\section*{Two-body energies of equivalent fermions from two-particle parentage}

The matrix of a two-body interaction in a shell of $N$ equivalent fermions is to be expressed through the energies of a single pair, first with two-particle and then with one-particle coefficients of fractional parentage. The two kinds of coefficient are then to be related and the levels of $(5/2)^3$ found.

\subsection*{1. Premises and conventions}

\textbf{(P1)} The $N$ identical fermions occupy one shell, spanned by the $2j+1$ orthonormal states $|jm\rangle$ of a half-odd-integer angular momentum $j$, with $2\le N\le 2j+1$. The states of the configuration $j^N$ change sign under each transposition $P_{ab}$ of particle labels. Angular momenta are in units of $\hbar$.

\textbf{(P2)} The interaction, projected on the shell, is
\begin{equation}
V^{(N)}=\sum_{1\le a<b\le N}v(a,b).
\end{equation}
The operator $v$ is Hermitian, is the same for each pair, satisfies $v(a,b)=v(b,a)$ and commutes with $\mathbf j_a+\mathbf j_b$.

\textbf{(P3)} All states of the shell have the same one-body energy, and $j^N$ is degenerate with no other configuration. By degenerate perturbation theory, the eigenvalues of $V^{(N)}$ within $j^N$ are then the first-order energy shifts.

\textbf{(P4)} Clebsch--Gordan coefficients are real and follow the Condon--Shortley convention. Reversing the order in which two subsystems are coupled gives
\begin{equation}\label{swap}
|j_1,j_2;JM\rangle=(-1)^{j_1+j_2-J}|j_2,j_1;JM\rangle .
\end{equation}
Two coupling orders of three subsystems are related by the orthogonal transformation
\begin{equation}\label{rec}
|(j_1j_2)J_{12},j_3;JM\rangle=\sum_{J_{23}}U(j_1j_2j_3J;J_{12},J_{23})\,|j_1,(j_2j_3)J_{23};JM\rangle ,
\end{equation}
whose coefficients contain Wigner's $6j$ symbol:
\begin{equation}\label{U}
U=(-1)^{j_1+j_2+j_3+J}\sqrt{(2J_{12}+1)(2J_{23}+1)}
\begin{Bmatrix}j_1&j_2&J_{12}\\ j_3&J&J_{23}\end{Bmatrix}.
\end{equation}

The orthonormal antisymmetric multiplets of $j^N$ are labelled $\psi=(\alpha J)$, where $\alpha$ separates multiplets of equal $J$. Those of $j^{N-1}$ are labelled $\phi$ and those of $j^{N-2}$ are labelled $\chi$, with angular momenta $J_\phi$ and $J_\chi$; the empty shell has $J_\chi=0$. The antisymmetriser and the operators $J_z$, $J_\pm$ are real matrices in the product basis. We may therefore choose all these states with real components, which makes every overlap below real.

\subsection*{2. Three preliminary steps}

\textbf{(a) A scalar operator of one subsystem.} By the Wigner--Eckart theorem for rank zero, an operator that commutes with an angular momentum is diagonal in its magnitude and projection, and its elements do not depend on the projection. Let $O$ be such an operator for a subsystem $A$, with multiplets $\beta J_A$, and let $A$ be coupled to a subsystem $B$, with multiplets $\gamma J_B$. Expand bra and ket in uncoupled states. Orthogonality in $B$ and the theorem in $A$ leave one element of $O$, multiplied by $\sum_{M_AM_B}\langle J_AM_AJ_BM_B|JM\rangle^2=1$. Hence
\begin{equation}\label{scalar}
\langle\beta J_A,\gamma J_B;JM|O|\beta'J_A',\gamma'J_B';JM\rangle
=\delta_{J_AJ_A'}\delta_{J_BJ_B'}\delta_{\gamma\gamma'}\langle\beta J_A|O|\beta'J_A\rangle .
\end{equation}
The same argument holds with $A$ and $B$ interchanged. Since $V^{(N)}$ commutes with the total angular momentum, we take $\psi$ and $\psi'$ with the same $J$ and $M$ and omit $M$ from now on.

\textbf{(b) The states of one pair.} Couple two particles to angular momentum $K$. Exchanging their labels reverses the order of coupling, so by \eqref{swap} it multiplies the state by $(-1)^{2j-K}$. Because $2j$ is odd, the pair is antisymmetric for even $K$ and symmetric for odd $K$. Each $K$ occurs once, so on antisymmetric pair states $v$ is diagonal, with the real eigenvalues
\begin{equation}\label{VK}
V_K=\langle j^{2}K|v|j^{2}K\rangle,\qquad K=0,2,\dots,2j-1 .
\end{equation}

\textbf{(c) All pairs contribute equally.} For any pair $(a,b)$ there is a permutation $P$ with $v(a,b)=P\,v(N-1,N)\,P^{-1}$. The operator $P$ is unitary, and $P^{-1}$ multiplies both $|\psi\rangle$ and $|\psi'\rangle$ by the sign of the permutation. The two signs cancel:
\begin{equation}\label{equal}
\langle\psi|v(a,b)|\psi'\rangle=\langle\psi|v(N-1,N)|\psi'\rangle .
\end{equation}
There are $N(N-1)/2$ pairs, and so
\begin{equation}\label{onepair}
\langle\psi|V^{(N)}|\psi'\rangle=\frac{N(N-1)}{2}\,\langle\psi|v(N-1,N)|\psi'\rangle .
\end{equation}

\subsection*{3. The energy matrix from two-particle parentage}

A state antisymmetric in all $N$ particles is antisymmetric in the first $N-2$ and also in the last two. The states with these two partial antisymmetries have the orthonormal basis $|\chi,K;J\rangle$, in which a multiplet $\chi$ of particles $1,\dots,N-2$ is coupled to an even $K$ of particles $N-1$ and $N$. It follows that
\begin{equation}\label{G}
|\psi\rangle=\sum_{\chi}\sum_{K\ \mathrm{even}}G^{\psi}_{\chi K}\,|\chi,K;J\rangle,
\qquad G^{\psi}_{\chi K}\equiv(j^N\psi\{|j^{N-2}\chi,\,j^{2}K).
\end{equation}
This defines the two-particle coefficients of fractional parentage. They are overlaps of two multiplets, so step (a) with the unit operator shows that they do not depend on $M$. Orthonormality of the states $\psi$ gives
\begin{equation}\label{norm}
\sum_{\chi K}G^{\psi}_{\chi K}G^{\psi'}_{\chi K}=\delta_{\psi\psi'} .
\end{equation}

The operator $v(N-1,N)$ is a scalar of the second subsystem in \eqref{G}. Equations \eqref{scalar} and \eqref{VK} therefore give
\begin{equation}
\langle\chi,K;J|v(N-1,N)|\chi',K';J\rangle=\delta_{\chi\chi'}\delta_{KK'}V_K .
\end{equation}
Insert \eqref{G} for bra and ket in \eqref{onepair}. The Kronecker symbols remove the primed sums and leave the first result:
\begin{equation}\label{main}
\boxed{\langle\psi|V^{(N)}|\psi'\rangle=\frac{N(N-1)}{2}\sum_{\chi K}G^{\psi}_{\chi K}\,G^{\psi'}_{\chi K}\,V_K .}
\end{equation}
The interaction enters through the $j+1/2$ numbers $V_K$, while the coefficients $G$ are fixed by antisymmetry, angular momentum and the choice of basis. If $J$ occurs once in $j^N$, the diagonal element is the energy shift. If it occurs several times, the shifts are the eigenvalues of the matrix \eqref{main} in $\alpha$ and $\alpha'$.

\textbf{Sum rules.} Write the diagonal element as $\sum_Kn_KV_K$, with
\begin{equation}\label{nK}
n_K=\frac{N(N-1)}{2}\sum_\chi\bigl(G^{\psi}_{\chi K}\bigr)^2\ge0 .
\end{equation}
Taking for $v$ the projector on pair angular momentum $K$ shows that $n_K$ is the mean number of pairs in that channel. Next take $v=(\mathbf j_a+\mathbf j_b)^2$, for which $V_K=K(K+1)$. Each particle belongs to $N-1$ pairs, and $2\sum_{a<b}\mathbf j_a\cdot\mathbf j_b=\mathbf J^2-Nj(j+1)$. This interaction therefore equals $\mathbf J^2+N(N-2)j(j+1)$. Together with \eqref{norm} we obtain
\begin{equation}\label{rules}
\sum_Kn_K=\frac{N(N-1)}{2},\qquad
\sum_Kn_KK(K+1)=J(J+1)+N(N-2)j(j+1).
\end{equation}

\subsection*{4. The energy matrix from one-particle parentage}

Let $N\ge3$. The state $\psi$ is antisymmetric in the first $N-1$ particles, so it can also be expanded in the orthonormal states formed by coupling a parent $\phi$ to particle $N$:
\begin{equation}\label{c}
|\psi\rangle=\sum_\phi c^{\psi}_{\phi}\,|\phi,j;J\rangle,
\qquad c^{\psi}_{\phi}\equiv(j^N\psi\{|j^{N-1}\phi,\,j).
\end{equation}
This defines the one-particle coefficients of fractional parentage.

The interaction $V^{(N-1)}$ among the first $N-1$ particles contains $(N-1)(N-2)/2$ pairs. By \eqref{equal}, each has the same element between $\psi$ and $\psi'$ as any pair in $V^{(N)}$. The two elements are thus in the ratio of the numbers of pairs:
\begin{equation}\label{ratio}
\langle\psi|V^{(N)}|\psi'\rangle=\frac{N}{N-2}\,\langle\psi|V^{(N-1)}|\psi'\rangle .
\end{equation}
Now $V^{(N-1)}$ is a scalar of the first subsystem in \eqref{c}. Inserting \eqref{c} on the right of \eqref{ratio} and using \eqref{scalar} gives the second result:
\begin{equation}\label{recur}
\boxed{\langle\psi|V^{(N)}|\psi'\rangle=\frac{N}{N-2}\sum_{\phi\phi'}c^{\psi}_{\phi}\,c^{\psi'}_{\phi'}\,\delta_{J_\phi J_{\phi'}}\langle\phi|V^{(N-1)}|\phi'\rangle .}
\end{equation}
The sum remains double because \eqref{scalar} allows elements between different parents of equal $J_\phi$. Equations \eqref{main} and \eqref{recur} evaluate the same matrix element and are therefore equivalent. The second builds the matrices for $N=3,4,\dots$ in turn, starting from \eqref{VK}.

\subsection*{5. Two-particle coefficients from one-particle coefficients}

Apply the expansion \eqref{c} to each parent $\phi$, so that particle $N-1$ is split off as well:
\begin{equation}
|\psi\rangle=\sum_{\phi\chi}c^{\psi}_{\phi}\,c^{\phi}_{\chi}\,|(\chi,j)J_\phi,j;J\rangle .
\end{equation}
Here particle $N-1$ is coupled to $\chi$ first, whereas in \eqref{G} it is coupled to particle $N$ first. The particles stand in the same order in both expansions, so no permutation sign arises. Equation \eqref{rec} with $j_1=J_\chi$, $j_2=j_3=j$, $J_{12}=J_\phi$ and $J_{23}=K$ converts one scheme into the other. Comparing the coefficients of the orthonormal states $|\chi,K;J\rangle$ gives the third result:
\begin{equation}\label{Gc}
\boxed{G^{\psi}_{\chi K}=(-1)^{J_\chi+2j+J}\sum_\phi c^{\psi}_{\phi}\,c^{\phi}_{\chi}\sqrt{(2J_\phi+1)(2{K}+1)}
\begin{Bmatrix}J_\chi&j&J_\phi\\ j&J&K\end{Bmatrix}.}
\end{equation}
The recoupling also generates states of odd $K$. These are symmetric in the last two particles and hence orthogonal to $\psi$. For odd $K$ the sum in \eqref{Gc} must therefore vanish, which is a set of linear conditions on the $c^{\psi}_{\phi}$.

\subsection*{6. The same results in $LS$ coupling}

Replace the shell of (P1) by the $2(2l+1)$ states of orbital angular momentum $l$ and spin $1/2$. In (P2), require $v$ to commute separately with the total orbital angular momentum and the total spin of the pair. The multiplets are now $\psi=(\alpha SL)$, and each coupling is a product of an orbital and a spin coupling.

By \eqref{swap}, exchange multiplies a pair state $S_2L_2$ by $(-1)^{2l-L_2}(-1)^{1-S_2}$, so the antisymmetric pairs are those with $S_2+L_2$ even. Each occurs once and has an energy $V(S_2L_2)$. Step (a) applies to the two couplings separately, and step (c) makes no reference to coupling. For $\psi$ and $\psi'$ of equal $S$ and $L$, the steps of part 3 then give
\begin{equation}
\begin{split}
\langle\psi|V^{(N)}|\psi'\rangle=\frac{N(N-1)}{2}\sum_{\chi S_2L_2}&(l^N\psi\{|l^{N-2}\chi,\,l^2S_2L_2)\\
&\times(l^N\psi'\{|l^{N-2}\chi,\,l^2S_2L_2)\,V(S_2L_2).
\end{split}
\end{equation}
Equation \eqref{recur} holds with $\delta_{S_\phi S_{\phi'}}\delta_{L_\phi L_{\phi'}}$ in place of $\delta_{J_\phi J_{\phi'}}$. In part 5 the orbital and spin momenta are recoupled independently, so each supplies one factor \eqref{U}:
\begin{equation}
\begin{split}
(l^N\psi\{|l^{N-2}\chi,\,l^2S_2L_2)=\sum_\phi c^{\psi}_{\phi}\,c^{\phi}_{\chi}\,&U(L_\chi\,l\,l\,L;L_\phi,L_2)\\
&\times U(S_\chi\,\tfrac12\,\tfrac12\,S;S_\phi,S_2).
\end{split}
\end{equation}

\subsection*{7. Three particles in a $j$ shell}

For $N=3$ the parents are the pair states. At fixed $J$ and $M$, the states antisymmetric in particles 1 and 2 have the basis $|K\rangle=|(12)K,3;J\rangle$, where $K$ is even and $(K,j,J)$ satisfies the triangle condition. The antisymmetriser factorises as
\begin{equation}
\mathcal A=\tfrac13(1-P_{13}-P_{23})\cdot\tfrac12(1-P_{12}),
\end{equation}
and its last factor equals unity on this basis. Since $P_{23}=P_{12}P_{13}P_{12}$ and $P_{12}|K\rangle=-|K\rangle$, the operators $P_{23}$ and $P_{13}$ have the same elements between these states.

To find them, use \eqref{swap} twice, once inside the pair and once between the pair and the third particle:
\begin{equation}
P_{13}|K'\rangle=|(32)K',1;J\rangle=(-1)^{2j-K'}(-1)^{K'+j-J}\,|1,(23)K';J\rangle .
\end{equation}
By \eqref{rec} and \eqref{U}, the overlap with $|K\rangle$ brings a further phase $(-1)^{3j+J}$. The total phase is $(-1)^{6j}=-1$, so $\langle K|P_{13}|K'\rangle=-R_{KK'}$, and the matrix of the antisymmetriser is
\begin{equation}\label{A}
A=\tfrac13(1+2R),\qquad
R_{KK'}=\sqrt{(2{K}+1)(2{K'}+1)}\begin{Bmatrix}j&j&K\\ j&J&K'\end{Bmatrix}.
\end{equation}
This matrix is real and symmetric, and it projects on the antisymmetric states. The column $c$ of one-particle coefficients of such a state obeys $Ac=c$, that is, $Rc=c$.

In \eqref{Gc} the multiplet $\chi$ is now a single particle, with $J_\chi=j$ and $c^{\phi}_{\chi}=1$. For even $K$ that equation becomes
\begin{equation}
G_K=(-1)^{3j+J}\sum_{K'}c_{K'}R_{K'K}=(-1)^{3j+J}c_K .
\end{equation}
The phase cancels in \eqref{main}. Both prefactors, $N(N-1)/2$ and $N/(N-2)$, equal 3, so \eqref{main} and \eqref{recur} reduce to the same sum. If $J$ occurs once, $A$ has rank one and equals $cc^{\mathsf T}$. Then $c_K^2=A_{KK}$, and the energy shift is
\begin{equation}\label{E3}
E_J=3\sum_Kc_K^2V_K=\sum_K(1+2R_{KK})V_K ,
\end{equation}
summed over the even $K$ allowed by the triangle condition.

\subsection*{8. The configuration $(5/2)^3$}

\textbf{Allowed levels.} Label each Slater determinant by its three distinct values of $2{m}$. Those with positive $M$ are
\[
\begin{array}{c|l}
M&\text{determinants}\\ \hline
9/2&(5,3,1)\\
7/2&(5,3,-1)\\
5/2&(5,3,-3),\ (5,1,-1)\\
3/2&(5,3,-5),\ (5,1,-3),\ (3,1,-1)\\
1/2&(5,1,-5),\ (5,-1,-3),\ (3,1,-3)
\end{array}
\]
The number of multiplets with a given $J$ is the number of determinants with $M=J$ minus the number with $M=J+1$. Thus $J=3/2$, $5/2$ and $9/2$ occur once each, and they account for all $4+6+10=\binom63$ states. Equation \eqref{E3} applies to each level. The triangle condition allows $K=0,2,4$ for $J=5/2$ and $K=2,4$ for the other two.

\textbf{Recoupling matrices.} Racah's formula for the $6j$ symbol is
\begin{equation}
\begin{Bmatrix}j_1&j_2&j_3\\ j_4&j_5&j_6\end{Bmatrix}
=\Delta_1\Delta_2\Delta_3\Delta_4\sum_z\frac{(-1)^z(z+1)!}{\prod_{i=1}^4(z-t_i)!\,\prod_{k=1}^3(q_k-z)!}.
\end{equation}
The index $i$ runs over the triads $(j_1j_2j_3)$, $(j_1j_5j_6)$, $(j_4j_2j_6)$ and $(j_4j_5j_3)$. A triad $(x,y,w)$ has $t=x+y+w$ and $\Delta=[(t-2x)!\,(t-2y)!\,(t-2w)!/(t+1)!]^{1/2}$. The $q_k$ are the three sums of the four entries in two columns of the symbol, and $z$ runs over the integers for which no factorial has a negative argument.

For $J=9/2$ and $K=K'=2$, for instance, the $t_i$ are $7,9,7,9$ and the $q_k$ are $12,9,11$. The sum has the single term $z=9$:
\begin{equation}
\begin{Bmatrix}5/2&5/2&2\\ 5/2&9/2&2\end{Bmatrix}
=-\frac{3!\,2!\,2!}{8!}\cdot\frac{5!\,4!}{10!}\cdot\frac{10!}{2!\,2!\,3!\,2!}=-\frac1{28},
\end{equation}
so that $R_{22}=-5/28$. Evaluating the other entries in the same way, with rows and columns in order of increasing $K$, gives
\begin{equation}
R^{(3/2)}=\frac1{14}\begin{pmatrix}8&-3\sqrt{10}\\-3\sqrt{10}&-1\end{pmatrix},\qquad
R^{(9/2)}=\frac1{28}\begin{pmatrix}-5&-3\sqrt{33}\\-3\sqrt{33}&19\end{pmatrix},
\end{equation}
\begin{equation}
R^{(5/2)}=\frac1{12}\begin{pmatrix}-2&-2\sqrt5&-6\\-2\sqrt5&-1&3\sqrt5\\-6&3\sqrt5&3\end{pmatrix}.
\end{equation}

\textbf{Parentage coefficients.} Each matrix $A$ formed by \eqref{A} has unit trace, in agreement with the count of levels. Normalising its first column, with the first entry chosen positive, gives
\begin{equation}\label{cfp}
c^{(3/2)}=\frac1{\sqrt7}\begin{pmatrix}\sqrt5\\-\sqrt2\end{pmatrix},\quad
c^{(5/2)}=\frac1{\sqrt{18}}\begin{pmatrix}2\\-\sqrt5\\-3\end{pmatrix},\quad
c^{(9/2)}=\frac1{\sqrt{14}}\begin{pmatrix}\sqrt3\\-\sqrt{11}\end{pmatrix}.
\end{equation}

\textbf{Energies.} Substitution in \eqref{E3} yields
\begin{equation}\label{levels}
\boxed{\begin{aligned}
E_{3/2}&=\tfrac{15}{7}V_2+\tfrac67V_4,\\
E_{5/2}&=\tfrac23V_0+\tfrac56V_2+\tfrac32V_4,\\
E_{9/2}&=\tfrac9{14}V_2+\tfrac{33}{14}V_4 .
\end{aligned}}
\end{equation}
Subtraction expresses the splittings through differences of pair energies:
\begin{equation}\label{split}
E_{9/2}-E_{3/2}=\tfrac32(V_4-V_2),\qquad
E_{3/2}-E_{5/2}=\tfrac23(V_2-V_0)-\tfrac9{14}(V_4-V_2).
\end{equation}
Both vanish if and only if $V_0=V_2=V_4$.

\subsection*{9. Checks}

\textbf{Sum rules.} The coefficients in each line of \eqref{levels} are the $n_K$ of \eqref{nK}, and they add to 3. Weighted with $K(K+1)$ they give 30, 35 and 51 for $J=3/2$, $5/2$ and $9/2$. These equal $J(J+1)+3j(j+1)$, as \eqref{rules} requires.

\textbf{A single determinant.} The state $J=M=9/2$ is the determinant $(5,3,1)$, whose energy is the sum of the mean energies of its three antisymmetrised pairs. The pairs $(5,3)$ and $(5,1)$ have projections 4 and 3, so each has $K=4$. The pair $(3,1)$ has the weights $2\langle\frac52\,\frac32\,\frac52\,\frac12|K\,2\rangle^2$, equal to $9/14$ for $K=2$ and $5/14$ for $K=4$. The sum $2V_4+\frac9{14}V_2+\frac5{14}V_4$ reproduces $E_{9/2}$.

\textbf{Four particles.} For $N=4$ the prefactors of \eqref{main} and \eqref{recur} differ, being 6 and 2. The configuration $(5/2)^4$ has three determinants with $M=0$ and two with $M=1$, hence one state with $J=0$. Its parent must have $J_\phi=5/2$, so $c^{\psi}_{\phi}=1$ with a suitable sign choice, and \eqref{recur} gives the shift $2E_{5/2}$. In \eqref{Gc} the symbol with $J=0$ equals $\delta_{J_\chi K}(-1)^{K+2j}/\sqrt{(2j+1)(2{K}+1)}$, so $G^{\psi}_{\chi K}=\delta_{J_\chi K}\,c^{(5/2)}_K$. Equation \eqref{main} then gives
\begin{equation}
6\sum_K\bigl(c^{(5/2)}_K\bigr)^2V_K=\tfrac43V_0+\tfrac53V_2+3V_4=2E_{5/2},
\end{equation}
in agreement with the recursion.

\subsection*{10. Numerical illustration: three trapped atoms with $j=5/2$}

Take a model atom of ${}^{173}$Yb type, defined here as a fermion of spin $j=5/2$ and mass $m_{\mathrm{at}}=173$ amu. Three such atoms occupy the lowest orbital of a spin-independent isotropic harmonic trap of frequency $\omega/2\pi=10$ kHz. The orbital is
\begin{equation}
u(r)=(\pi d^2)^{-3/4}\,e^{-r^2/2d^2},\qquad d=\sqrt{\frac{\hbar}{m_{\mathrm{at}}\omega}} .
\end{equation}
It has no orbital angular momentum, so its six spin states form a shell with $j=5/2$. Every other configuration lies at least $\hbar\omega$ higher, and (P1) and (P3) hold.

The model interaction, taken to first order, is the contact potential
\begin{equation}
v(1,2)=\delta^3(\mathbf r_1-\mathbf r_2)\sum_{K=0,2,4}\frac{4\pi\hbar^2a_K}{m_{\mathrm{at}}}\,\Pi_K ,
\end{equation}
where $\Pi_K$ projects on total pair spin $K$ and $a_K$ is the scattering length of that channel. The projectors are symmetric in the two atoms and commute with their total spin, so (P2) holds. The spatial average of the delta function is
\begin{equation}
\int u^4\,d^3r=\frac{4\pi}{(\pi d^2)^3}\int_0^\infty r^2e^{-2r^2/d^2}\,dr=\frac1{(2\pi)^{3/2}d^3}.
\end{equation}
With $\hbar^2/m_{\mathrm{at}}=\hbar\omega d^2$, the pair energies \eqref{VK} become
\begin{equation}\label{contact}
V_K=\sqrt{\frac2\pi}\;\hbar\omega\,\frac{a_K}{d}.
\end{equation}

Assume the scattering lengths $a_0=3$ nm, $a_2=5$ nm and $a_4=6$ nm. These are parameters of the model, and the energies that follow belong to the model and not to a real isotope. The oscillator length is $d=76.4$ nm, and \eqref{contact} gives
\begin{equation}
V_0/h=313\ \mathrm{Hz},\qquad V_2/h=522\ \mathrm{Hz},\qquad V_4/h=626\ \mathrm{Hz}.
\end{equation}
By \eqref{levels}, the first-order shifts from the non-interacting energy $\frac92\hbar\omega$ are
\begin{center}
\begin{tabular}{ccc}
$J$&degeneracy&$E_J/h$ (kHz)\\ \hline
$5/2$&6&1.583\\
$3/2$&4&1.655\\
$9/2$&10&1.812
\end{tabular}
\end{center}
If all three scattering lengths were equal to $a_2$, the levels would coincide at $3V_2/h=1.566$ kHz. With the assumed unequal lengths the order is $E_{5/2}<E_{3/2}<E_{9/2}$, and \eqref{split} gives the spacings
\begin{equation}
(E_{3/2}-E_{5/2})/h=72.1\ \mathrm{Hz},\qquad (E_{9/2}-E_{3/2})/h=157\ \mathrm{Hz}.
\end{equation}

The splittings \eqref{split} also show how the order of the levels depends on the interaction: the figure plots the three levels, measured from $E_{5/2}$, against $a_4$ in the same trap, with $a_0=3$ nm and $a_2=5$ nm held fixed. The levels $J=3/2$ and $J=9/2$ cross at $a_4=a_2$. The lowest level has $J=9/2$ below $a_4=3.44$ nm, $J=3/2$ above $a_4=7.07$ nm, and $J=5/2$ in the interval between, which contains the assumed value.

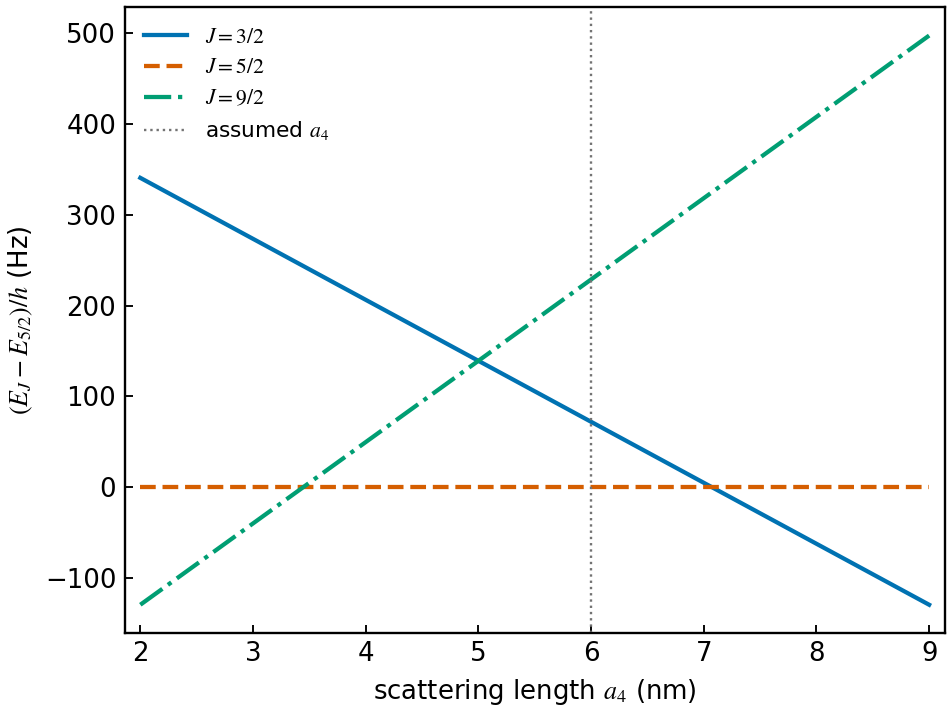

